# Peltier cooler: maximum temperature drop and coefficient of performance

## 1. Premises and conventions

A module consists of $N$ couples. Each couple has a p-type leg and an n-type leg of common length $L$, with cross-sections $A_p$ and $A_n$. The legs are electrically in series and thermally in parallel between a cold side at $T_c$ and a hot side at $T_h$.

Premises:

- steady state, one-dimensional flow along $x$, with $x=0$ at the cold end and $x=L$ at the hot end;
- no heat exchange through the side faces of the legs, and no heat path between the two sides other than the legs;
- in each leg, constant Seebeck coefficient $S_\ell$, resistivity $\rho$ and thermal conductivity $\kappa$;
- isothermal metal straps without electrical resistance, and contacts without electrical or thermal resistance.

Conventions:

- $\Delta T=T_h-T_c>0$ and $T_m=(T_h+T_c)/2$; temperatures are absolute.
- $j$ is the electric current density along $+x$, and $\psi$ is the electrochemical potential per unit charge, in volts.
- $Q_c$ is the heat per time which the module takes up from the cold load; $P$ is the electrical power supplied.
- The module current $I>0$ runs from cold to hot in the p legs and from hot to cold in the n legs.
- $S_p>S_n$.

The linear transport laws, with the Kelvin relation $\Pi=S_\ell T$ for the Peltier coefficient, are

$$-\frac{d\psi}{dx}=\rho j+S_\ell\frac{dT}{dx},\qquad q=S_\ell Tj-\kappa\frac{dT}{dx}. \tag{1}$$

Here $q$ is the heat flux density. The energy flux density is $q+\psi j$.

## 2. Temperature profile in one leg

Charge conservation makes $j$ independent of $x$. Energy conservation makes $q+\psi j$ independent of $x$:

$$\frac{dq}{dx}+j\frac{d\psi}{dx}=0.$$

Insert (1), with $S_\ell$ and $\kappa$ constant:

$$S_\ell j\frac{dT}{dx}-\kappa\frac{d^2T}{dx^2}-\rho j^2-S_\ell j\frac{dT}{dx}=0.$$

The Seebeck terms cancel, which leaves

$$\kappa\frac{d^2T}{dx^2}+\rho j^2=0. \tag{2}$$

Integrate twice and impose $T(0)=T_c$, $T(L)=T_h$:

$$T(x)=T_c+\Delta T\,\frac{x}{L}+\frac{\rho j^2}{2\kappa}\,x(L-x). \tag{3}$$

The slope at the cold end is

$$T'(0)=\frac{\Delta T}{L}+\frac{\rho j^2L}{2\kappa}.$$

For a leg of cross-section $A$ carrying the current $J=jA$, define $R_\ell=\rho L/A$ and $K_\ell=\kappa A/L$. Then

$$\kappa A\,T'(0)=K_\ell\Delta T+\tfrac12J^2R_\ell .$$

The heat entering the leg at its cold end is therefore

$$A\,q(0)=S_\ell T_cJ-\tfrac12J^2R_\ell-K_\ell\Delta T. \tag{4}$$

Half of the Joule heat $J^2R_\ell$ thus counts against the cold side.

## 3. Heat uptake and power of the module

**Cold side.** A cold strap is isothermal and has no resistance, so $\psi$ is the same at the cold ends of both its legs. The leg currents there are $+I$ and $-I$. The terms $\psi J$ cancel in the energy balance of the strap, and the heat taken up equals the sum of (4) over the two legs:

$$(S_p-S_n)T_cI-\tfrac12I^2(R_p+R_n)-(K_p+K_n)\Delta T.$$

Sum over $N$ couples and define the module quantities

$$S=N(S_p-S_n),\qquad R=N(R_p+R_n),\qquad K=N(K_p+K_n).$$

The result is

$$Q_c=ST_cI-\tfrac12I^2R-K\Delta T. \tag{5}$$

**Power.** Integrate the first law in (1) along a leg:

$$\psi(0)-\psi(L)=JR_\ell+S_\ell\Delta T.$$

With $J=I$ in the p leg and $J=-I$ in the n leg, and equal $\psi(0)$, the voltage of a couple is

$$\psi_n(L)-\psi_p(L)=I(R_p+R_n)+(S_p-S_n)\Delta T.$$

The current enters at the hot end of the n leg and leaves at the hot end of the p leg, so this voltage times $I$ is the power supplied to the couple. For the module

$$P=I\,(S\Delta T+IR). \tag{6}$$

**Figure of merit.** Define

$$Z=\frac{S^2}{RK}. \tag{7}$$

The factors $N$ cancel. With $r=A_p/A_n$,

$$\frac{RK}{N^2}=\rho_p\kappa_p+\rho_n\kappa_n+\frac{\rho_p\kappa_n}{r}+\rho_n\kappa_pr.$$

Completing a square gives

$$\frac{RK}{N^2}=\left(\sqrt{\rho_p\kappa_p}+\sqrt{\rho_n\kappa_n}\right)^2+\left(\sqrt{\rho_p\kappa_n/r}-\sqrt{\rho_n\kappa_pr}\right)^2.$$

The second square vanishes at $r=\sqrt{\rho_p\kappa_n/(\rho_n\kappa_p)}$. This ratio gives the largest $Z$ for given leg materials:

$$Z=\frac{(S_p-S_n)^2}{\left(\sqrt{\rho_p\kappa_p}+\sqrt{\rho_n\kappa_n}\right)^2}. \tag{8}$$

For matched legs, $S_p=-S_n=s$ with common $\rho$ and $\kappa$, the best ratio is $r=1$ and $Z=s^2/(\rho\kappa)$.

## 4. Maximum temperature drop

Complete the square in (5) with respect to $I$:

$$Q_c=\frac{S^2T_c^2}{2R}-\frac R2\left(I-\frac{ST_c}{R}\right)^2-K\Delta T. \tag{9}$$

By (7), $S^2/(2R)=KZ/2$. At fixed temperatures the largest heat uptake is therefore

$$Q_{c,\max}=K\left(\tfrac12ZT_c^2-\Delta T\right)\quad\text{at}\quad I_Q=\frac{ST_c}{R}. \tag{10}$$

A cooler must satisfy $Q_c\ge0$. Equation (9) then requires

$$\Delta T\le\tfrac12ZT_c^2. \tag{11}$$

Equality holds when $I=ST_c/R$ and $Q_c=0$. Hence

$$\boxed{\Delta T_{\max}=\tfrac12ZT_c^2\quad\text{at}\quad I=\frac{ST_c}{R},\ Q_c=0.}$$

**Fixed hot side.** Here $T_c$ is an unknown. Write (11) as

$$\tfrac12ZT_c^2+T_c\ge T_h.$$

The left side increases with $T_c$ for $T_c>0$. The lowest cold temperature is thus the positive root of $\tfrac12ZT_c^2+T_c-T_h=0$:

$$\boxed{T_{c,\min}=\frac{\sqrt{1+2ZT_h}-1}{Z}.} \tag{12}$$

The current that reaches it is

$$I_{\min}=\frac{S\,T_{c,\min}}{R}=\frac KS\left(\sqrt{1+2ZT_h}-1\right). \tag{13}$$

**Check by direct minimisation.** Set $Q_c=0$ in (5) at fixed $T_h$ and solve for $T_c$:

$$T_c(I)=\frac{KT_h+\frac12I^2R}{K+SI}.$$

With $w=SI/K$ this reads

$$\frac{T_c}{T_h}=\frac{1+w^2/(2ZT_h)}{1+w}.$$

Its derivative has the sign of $w^2+2w-2ZT_h$. This is negative below $w=\sqrt{1+2ZT_h}-1$ and positive above it, for $w>0$. The minimum lies at the current (13).

**Small $Z$.** Expanding the root in (12) to second order in $Z$ gives

$$\lim_{Z\to0}\frac{T_h-T_{c,\min}}{Z}=\frac{T_h^2}{2}.$$

## 5. Maximum coefficient of performance

The coefficient of performance is $\phi=Q_c/P$. Keep $T_c$ and $T_h$ fixed and vary $I$. Introduce the dimensionless current

$$y=\frac{IR}{S\Delta T}>0. \tag{14}$$

Substitute $I=yS\Delta T/R$ in (5) and (6):

$$Q_c=\frac{S^2\Delta T}{R}\left(T_cy-\tfrac12\Delta T\,y^2-\frac1Z\right),\qquad P=\frac{S^2\Delta T^2}{R}\,y(1+y).$$

The quotient is

$$\phi(y)=\frac{T_cy-\frac12\Delta T\,y^2-1/Z}{\Delta T\,y(1+y)}. \tag{15}$$

**Stationary point.** By the quotient rule, the sign of $d\phi/dy$ is that of

$$(T_c-\Delta T\,y)(y+y^2)-\left(T_cy-\tfrac12\Delta T\,y^2-\tfrac1Z\right)(1+2y).$$

Expand and collect powers of $y$:

- $y^1$ without $Z$: $T_c-T_c=0$;
- $y^2$: $T_c-\Delta T-2T_c+\tfrac12\Delta T=-(T_c+\tfrac12\Delta T)=-T_m$;
- $y^3$: $-\Delta T+\Delta T=0$;
- terms with $Z$: $(1+2y)/Z$.

Therefore

$$\frac{d\phi}{dy}=\frac{1+2y-ZT_my^2}{Z\,\Delta T\,y^2(1+y)^2}. \tag{16}$$

Define

$$M=\sqrt{1+ZT_m},\qquad ZT_m=M^2-1=(M-1)(M+1). \tag{17}$$

The numerator of (16) has one positive root:

$$y_*=\frac{1+M}{ZT_m}=\frac1{M-1}.$$

The derivative is positive for $0<y<y_*$ and negative for $y>y_*$. So $y_*$ gives the maximum over all $I>0$. The corresponding current is

$$I_\phi=\frac{S\Delta T}{R(M-1)}. \tag{18}$$

**Value at the maximum.** Insert $y_*=1/(M-1)$, $1+y_*=M/(M-1)$ and $1/Z=T_m/[(M-1)(M+1)]$ in (15). Multiply numerator and denominator by $(M-1)^2$:

$$\phi_{\max}=\frac1{M\Delta T}\left[T_c(M-1)-\frac{\Delta T}2-T_m\frac{M-1}{M+1}\right].$$

Replace $T_m$ by $T_c+\Delta T/2$ and collect terms:

- factor of $T_c$: $(M-1)\left(1-\dfrac1{M+1}\right)=\dfrac{M(M-1)}{M+1}$;
- factor of $-\Delta T/2$: $1+\dfrac{M-1}{M+1}=\dfrac{2M}{M+1}$.

The factor $M$ cancels:

$$\phi_{\max}=\frac{T_c(M-1)-\Delta T}{\Delta T(M+1)}=\frac{T_cM-T_h}{\Delta T(M+1)}.$$

Hence

$$\boxed{\phi_{\max}=\frac{T_c}{T_h-T_c}\;\frac{M-T_h/T_c}{M+1},\qquad M=\sqrt{1+ZT_m}.} \tag{19}$$

## 6. Consequences

**Agreement of the two limits.** From (17) and $T_h^2-T_c^2=2T_m\Delta T$,

$$M^2-\frac{T_h^2}{T_c^2}=\frac{2T_m}{T_c^2}\left(\tfrac12ZT_c^2-\Delta T\right). \tag{20}$$

So $\phi_{\max}>0$ holds if and only if $\Delta T<\tfrac12ZT_c^2$. The best coefficient of performance falls to zero at the temperature drop found in Section 4.

**Order of the currents.** From (10) and (18),

$$\frac{I_\phi}{I_Q}=\frac{\Delta T}{T_c(M-1)}.$$

This ratio is below 1 if and only if $M>T_h/T_c$. Whenever net cooling is possible, the current for the best coefficient of performance lies below the current for the largest heat uptake.

**Carnot bound.** The first factor in (19) is the Carnot value $T_c/\Delta T$. The second factor has the derivative $(1+T_h/T_c)/(M+1)^2>0$ with respect to $M$, and it tends to 1 as $M\to\infty$. At fixed temperatures $\phi_{\max}$ therefore rises with $Z$ and stays below the Carnot value for finite $Z$.

## 7. Illustration: single-stage Bi$_2$Te$_3$ model module

The hot side is at $T_h=$ 300 K. The lattice thermal conductivity is the compiled value 1.6 W/(m K) for Bi$_2$Te$_3$ at 300 K (Toher 2017). It is applied along the whole leg, in line with the premise of constant properties.

The other parameters are assumed, with matched p and n legs:

- Seebeck magnitude $s=$ 0.2 mV/K (assumed);
- resistivity $\rho=$ 10⁻⁵ Ω m (assumed);
- electronic thermal conductivity 0.6 W/(m K) (assumed);
- $N=$ 100 couples, leg length 1.5 mm, cross-section 2 mm² for each leg (all assumed).

The results are those of this model module.

**Module quantities.** The total thermal conductivity is $\kappa=$ 2.20 W/(m K). For matched legs $S=2Ns$, $R=2N\rho L/A$ and $K=2N\kappa A/L$:

| Quantity | Value |
|---|---|
| $S$ | 40.0 mV/K |
| $R$ | 1.50 Ω |
| $K$ | 0.587 W/K |
| $Z=S^2/(RK)$ | 0.00182 K⁻¹ |
| $ZT_h$ | 0.545 |

**Maximum temperature drop.** Equation (12) gives $T_{c,\min}=$ 245.3 K, so $\Delta T_{\max}=$ 54.7 K. The current (13) is 6.54 A. The product $\tfrac12ZT_{c,\min}^2=$ 54.7 K reproduces the drop.

**Coefficient of performance.** Choose a cold side at $T_c=$ 270 K, which is above $T_{c,\min}$. Then $\Delta T=$ 30.0 K, $T_m=$ 285 K and $M=$ 1.232. Equations (5), (6), (10), (18) and (19) give:

| Operating point | $I$ (A) | $Q_c$ (W) | $P$ (W) | $\phi$ |
|---|---|---|---|---|
| best coefficient of performance | 3.45 | 10.7 | 21.9 | 0.488 |
| largest heat uptake | 7.20 | 21.3 | 86.4 | 0.246 |

The Carnot value for these temperatures is 9.00. The model module reaches the fraction 0.0542 of it at the best current.

The maximisation of $\phi$ over the current in Section 5 is plotted here for the model module, with $T_h=$ 300 K and $T_c=$ 270 K held fixed. The coefficient of performance rises steeply to its maximum at $I_\phi$ and then falls more slowly. At $I_Q$, where the heat uptake is largest, it is down to about half of its maximum.

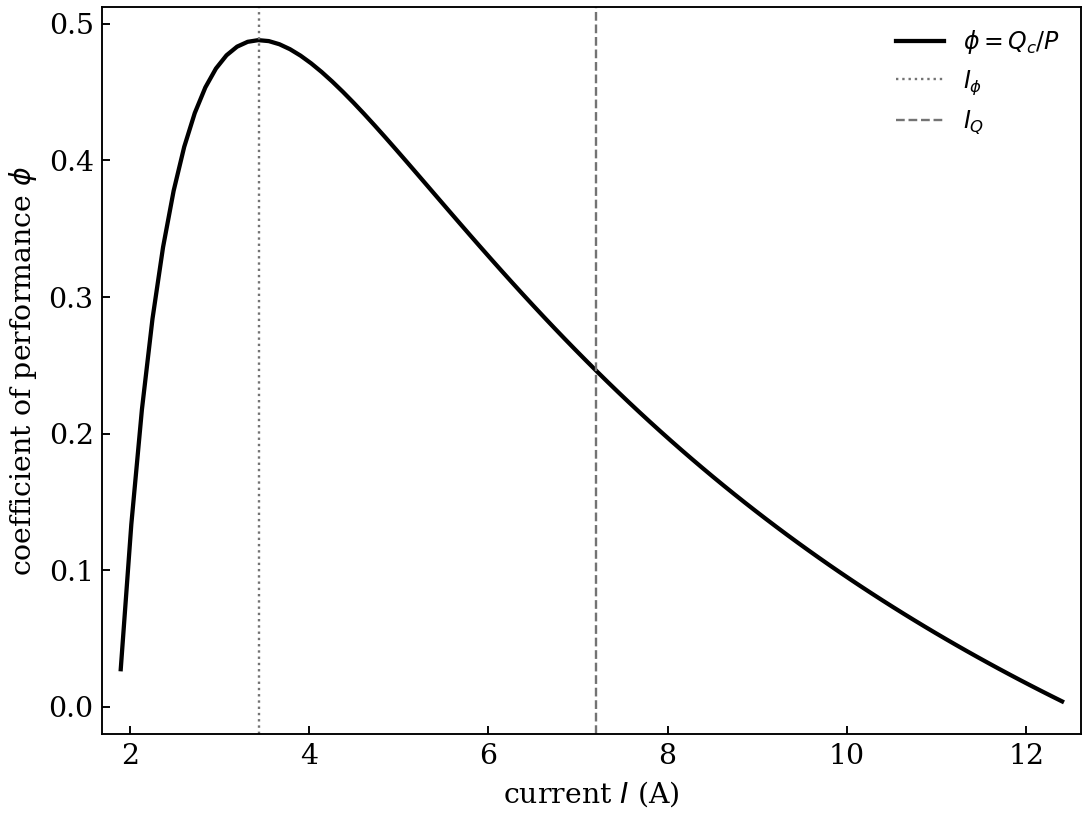

